# Reading the exponent of a thermal spectrum

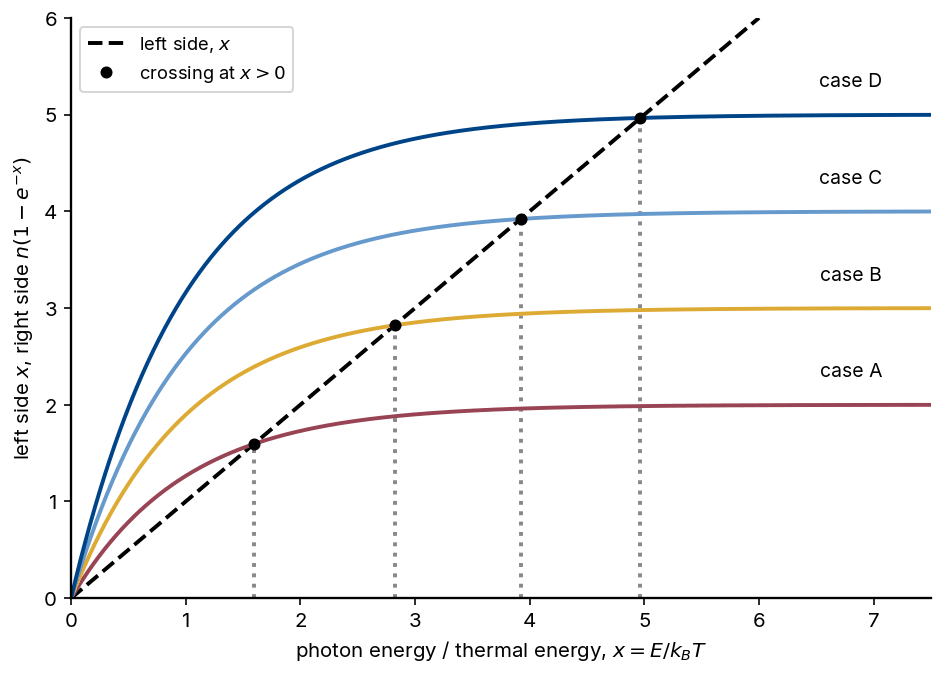

Ideal thermal radiation at temperature $T$ can be recorded in several ways: as energy or as photon number, per unit photon energy or per unit wavelength. With $x=E/k_BT$, where $E$ is the photon energy and $k_B$ is Boltzmann's constant, each of these records has the form

$$\frac{x^n}{e^x-1}.$$

The exponent $n$ carries the history of the record. Energy per unit photon energy has $n=3$. Counting photons instead of energy divides by $E$ and lowers $n$ by one. Sorting by wavelength $\lambda$ raises it by two, because $|dE/d\lambda|\propto E^2$.

Setting the logarithmic slope to zero puts the maximum where $x=n(1-e^{-x})$. The figure draws the two sides of this equation separately, so each black dot marks a spectral peak. Far to the right the exponential dies away, and the height at which a solid curve levels off is its $n$.

Suppose that a cavity at 1500 K, where $k_BT=0.1293$ eV, gives a record whose peak belongs to photons of 0.507 eV. Then $x=0.507/0.1293\approx3.92$. Find the dot above this value and follow its solid curve to the right-hand edge. The level reached there is the exponent of the record.

That exponent narrows down how the record was made. Of the four combinations named at the start, only one fits: photons counted per unit wavelength. Energy sorted into equal intervals of $\ln\lambda$ would fit too, since this multiplies the $n=3$ form by $E$. The two records have the same dependence on $x$, so not even the complete curve, scaled to its maximum, could separate them.

The dots also show how much the $-1$ in the denominator matters. Without it, every peak would lie at $x=n$. With it, the peak falls short by the fraction $e^{-x}$. For case A the dot is at $x\approx1.6$, and $e^{-1.6}\approx0.20$: a fifth of the plateau height is missing. For case D, the gap has almost closed.